Appendix: Loop inductance of two vias across a plane pair

Two parallel metal planes are joined by two vertical vias that carry equal and opposite currents. The loop runs up one via, across the upper plane, down the other via and back across the lower plane. Its inductance is derived below in closed form for any via spacing, then reduced to a logarithm for widely spaced vias.

A1. Premises and conventions

SI units are used. The z axis is normal to the planes, ln is the natural logarithm, and arccosh denotes the non-negative inverse of cosh.

(i) The planes lie at z = 0 and z = h. They are unbounded and perfectly conducting. The gap between them has the permeability μ₀.

(ii) The vias are perfectly conducting circular cylinders of radius a that span the gap. Their axes are parallel to z and pass through x = +s/2 (via 1) and x = −s/2 (via 2), both at y = 0, with s > 2a. Via 1 carries the current I in the +z direction, and via 2 carries I in the −z direction.

(iii) The displacement current in the gap is set to zero. The magnetic field at each instant is then the static field of the current at that instant.

(iv) No magnetic field was present before the current was switched on. A perfect conductor therefore contains no magnetic field, the currents flow on the metal surfaces, and the normal component of B vanishes on every metal surface.

(v) The source sits in a cut of vanishing height in via 1. Via 2 is the connection to a decoupling capacitor, and the capacitor is replaced by a short circuit. Clearance holes in the planes and all conductors outside the gap are left out, so the result is the contribution of the gap alone.

(vi) At a large distance R from the vias the field falls at least as fast as 1/R².

A2. Reduction to two dimensions

In the gap the field obeys

∇·B = 0, ∇×B = 0. (1)

Its normal component vanishes on the planes and on the vias. By Ampère's law its circulation is +μ₀I around via 1 and −μ₀I around via 2, counted counterclockwise as seen from +z.

These conditions admit one field at most. Let B′ be the difference of two fields that satisfy them. Then B′ has zero curl and zero circulation around each via, so B′ = ∇ψ with a single-valued ψ. Since ∇·B′ = 0, the divergence theorem gives

∫ |B′|² dV = ∮ ψ B′·n dS. (2)

The metal surfaces contribute nothing, because B′·n = 0 there. The remaining surface is a distant cylinder of radius R and area 2πRh. On it B′ is of order 1/R² and ψ stays bounded, so its contribution tends to zero as R grows. Hence B′ = 0 throughout the gap.

It is therefore sufficient to find one field that meets all the conditions. Take a field without z component that does not depend on z, written with a scalar function A(x, y):

Bx = ∂A/∂y, By = −∂A/∂x, Bz = 0. (3)

This form satisfies ∇·B = 0 identically, and it satisfies the condition on both planes because Bz = 0. The curl has the single component

(∇×B)z = −(∂²A/∂x² + ∂²A/∂y²), (4)

so A must obey Laplace's equation outside the vias. By (3), B is perpendicular to ∇A and thus runs along the lines of constant A. The condition B·n = 0 on a via is met when A is constant on its circumference.

The problem is now two-dimensional: find a harmonic function that is constant on two given circles and has the prescribed circulations.

A3. The potential of two displaced line currents

Place a line current +I at x = +b and a line current −I at x = −b, where b is still to be chosen. Let r₊ and r₋ be the distances from the point (x, y) to these two lines:

r₊² = (x − b)² + y², r₋² = (x + b)² + y². (5)

A line current I along +z has the potential −(μ₀I/2π) ln r, up to a constant. The sum for the two lines is

A = (μ₀I/2π) ln(r₋/r₊). (6)

It obeys Laplace's equation away from the two lines. At large distance ln(r₋/r₊) falls as 1/R, so its gradient falls as 1/R², as premise (vi) demands.

The lines of constant A are those on which r₋/r₊ is constant. Set r₋/r₊ = exp(u) with u > 0. Squaring and inserting (5) gives

(x + b)² + y² = exp(2u) [(x − b)² + y²]. (7)

Collect terms and divide by exp(2u) − 1:

x² + y² + b² − 2bx [exp(2u) + 1]/[exp(2u) − 1] = 0. (8)

The last fraction equals coth u. Completing the square and using coth²u − 1 = 1/sinh²u yields

(x − b coth u)² + y² = b²/sinh²u. (9)

This is a circle with its centre at x = b coth u and the radius b/sinh u. It coincides with the circumference of via 1 if

b coth u = s/2, b/sinh u = a. (10)

Dividing the first condition by the second gives

cosh u = s/(2a), that is u = arccosh(s/2a). (11)

Since s > 2a, this defines a positive u. The second condition then fixes the line position:

b = a sinh u = √(s²/4 − a²). (12)

The line at x = +b lies inside via 1, because its distance from the via axis is s/2 − b = a(cosh u − sinh u) = a exp(−u), which is smaller than a. By reflection in the plane x = 0, the line at x = −b lies inside via 2, whose circumference is the curve r₋/r₊ = exp(−u). Both singular lines are thus outside the gap region, where (6) is harmonic. Each via encloses one line, so the circulations are +μ₀I and −μ₀I. All the conditions of section A2 are met, and (6) with (12) gives the field in the gap.

The potentials on the two via surfaces are

A₁ = +(μ₀I/2π) u, A₂ = −(μ₀I/2π) u. (13)

A4. Surface currents

The surface current density on a perfect conductor is K = n × B/μ₀, with n pointing from the metal into the gap. On the lower plane n is the unit vector along +z, and (3) gives

K(lower) = ∇A/μ₀, K(upper) = −∇A/μ₀. (14)

Both have zero divergence away from the vias because A is harmonic. On the lower plane the current flows towards larger A, hence into via 1. On the upper plane it flows away from via 1 and into via 2. The planes thus close the loop.

The density on via 1 follows from the magnitude of the field. Differentiating (6) gives

|B| = |∇A| = (μ₀I/2π) · 2b/(r₊r₋). (15)

On the circumference of via 1, (8) reads x² + y² + b² = sx. Inserting this into (5) gives r₊² = 2x(s/2 − b) and r₋² = 2x(s/2 + b). Their product is 4x²(s²/4 − b²) = 4x²a², so r₊r₋ = 2ax. With x = s/2 + a cos φ, where φ is measured at the via axis from the +x direction,

K(φ) = I b/[2πa (s/2 + a cos φ)]. (16)

The integral of K(φ) a dφ over the full circumference follows from the standard integral of 1/(p + q cos φ), which is 2π/√(p² − q²) for p > |q|. With p = s/2 and q = a it gives I b/√(s²/4 − a²) = I, as it must.

The density is largest on the side facing the other via, at φ = π, and smallest on the far side, at φ = 0. The ratio of the two is

K(π)/K(0) = (s + 2a)/(s − 2a). (17)

It tends to 1 as s/a grows. In that limit the current spreads evenly around each via.

A5. Flux and inductance

Consider the rectangle in the plane y = 0 bounded by the facing sides of the vias and by the two planes. It extends from x = −(s/2 − a) to x = s/2 − a and from z = 0 to z = h. The current circulates up at the right edge, to the left at the top, down at the left edge and to the right at the bottom. By the right-hand rule the positive normal of the rectangle points along −y. The flux is therefore

Φ = −h ∫ By dx = h ∫ (∂A/∂x) dx = h(A₁ − A₂). (18)

Inserting (13) gives

Φ = (μ₀hI/π) u. (19)

To connect Φ with the terminal voltage, apply Faraday's law to the edge of the rectangle, followed in the direction of the current. The tangential electric field vanishes along the perfect conductors. The cut in via 1 contributes −v, where v is the voltage of the upper terminal of the source relative to the lower one. Hence −v = −dΦ/dt. Since Φ is proportional to I, this becomes v = L dI/dt with L = Φ/I:

L = (μ₀h/π) arccosh(s/2a). (20)

This holds for every s > 2a under the premises of section A1.

A6. The same result from the field energy

The magnetic energy in the gap gives a second route to L. It is

W = (1/2μ₀) ∫ |B|² dV = (h/2μ₀) ∫ |∇A|² dx dy. (21)

Because A is harmonic, |∇A|² = ∇·(A∇A), and the area integral becomes an integral over the boundary of the region. The distant boundary contributes a term of order R · (1/R) · (1/R²), which tends to zero. On each via A is constant and can be taken out of the integral. What remains is the integral of ∂A/∂n around the circumference, with n now pointing out of the gap region and into the via. By Ampère's law it equals +μ₀I for via 1, towards which A rises, and −μ₀I for via 2, towards which A falls. Therefore

W = (h/2μ₀)(A₁μ₀I − A₂μ₀I) = (hI/2)(A₁ − A₂). (22)

Setting W = LI²/2 gives L = h(A₁ − A₂)/I, which is (20) again.

A7. Widely spaced vias

Write the inverse hyperbolic cosine as a logarithm, arccosh p = ln[p + √(p² − 1)]. With p = s/(2a),

arccosh(s/2a) = ln(s/a) − δ, (23)

δ = −ln{[1 + √(1 − q)]/2}, q = 4a²/s². (24)

Since 0 < q < 1, the square root is smaller than 1, so δ is positive. Expanding (24) in powers of q gives

δ = a²/s² + (3/2) a⁴/s⁴ + … (25)

A bound without a series follows from √(1 − q) > 1 − q. It gives δ < −ln(1 − q/2). The inequality −ln(1 − t) < t/(1 − t), valid for 0 < t < 1, with t = q/2 then leads to

0 < δ < 2a²/(s² − 2a²). (26)

Thus δ tends to zero as s/a grows, and for s ≫ a the inductance becomes

L ≈ (μ₀h/π) ln(s/a). (27)

By (26), this form lies above the closed form (20), and the difference is smaller than (μ₀h/π) · 2a²/(s² − 2a²).

The closed form (20) is compared with the logarithmic form (27) in the figure, where both are divided by μ₀h/π and therefore depend on s/a alone. The curves lie far apart for vias that almost touch and draw together as the distance grows. At s/a = 5 the logarithmic form is too high by 2.7 percent.

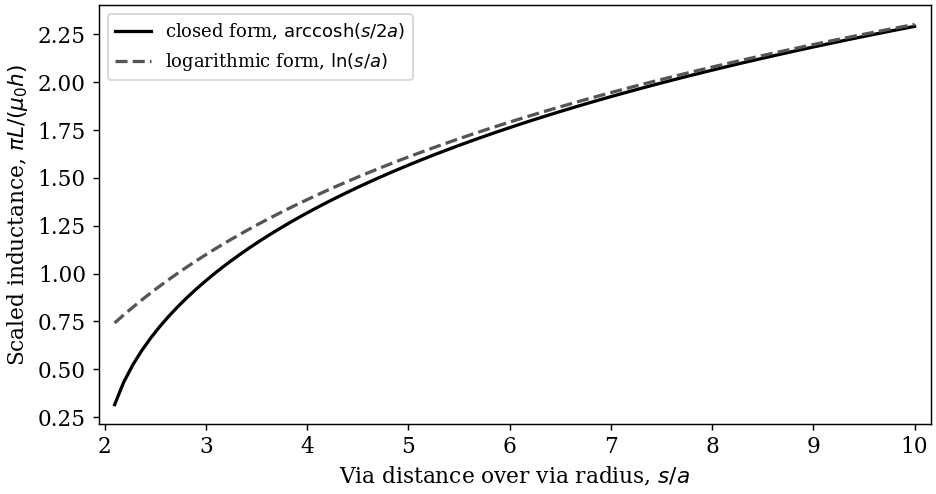

A8. Dependence on plane spacing and via distance

At fixed a and s, (20) is proportional to h. Halving the plane spacing halves the inductance. The dependence on the via distance follows by differentiation:

∂L/∂s = (μ₀h/π)/√(s² − 4a²). (28)

For s ≫ a the slope approaches μ₀h/(πs), so each further step in distance adds less than the preceding equal step. In the logarithmic form (27), doubling s adds the fixed amount

ΔL = (μ₀h/π) ln 2, (29)

whatever the initial distance. The relative sensitivities compare the two lengths directly:

(h/L) ∂L/∂h = 1, (s/L) ∂L/∂s = s/[√(s² − 4a²) arccosh(s/2a)]. (30)

The second expression tends to 1/ln(s/a) for s ≫ a. Since L depends on s and a through their ratio alone, the relative sensitivity to the via radius has the same magnitude and the opposite sign.

A9. Illustration: an embedded capacitance laminate

Take a laminate with a plane spacing h = 12 µm. The model has an assumed via radius a = 50 µm and an assumed distance s = 2 mm between the via at the load and the via at the decoupling capacitor. The gap is taken as nonmagnetic, in line with premise (i).

The geometric ratio is s/(2a) = 20, and (11) gives u = 3.688. The prefactor is μ₀h/π = 4.80 × 10⁻¹² H. The loop inductance from (20) is

L = 1.77 × 10⁻¹¹ H.

The logarithmic form (27) exceeds this value by the fraction 1.7 × 10⁻⁴, so the condition s ≫ a is well met for this geometry. By (17), the current density on the facing side of each via is 1.11 times that on the far side.

Moving the capacitor to twice the distance, s = 4 mm, raises the inductance to 2.10 × 10⁻¹¹ H, an increase of 18.8 percent. Doubling the plane spacing at the original distance instead raises it to 3.54 × 10⁻¹¹ H, an increase of 100 percent. In this model the plane spacing is the stronger of the two levers.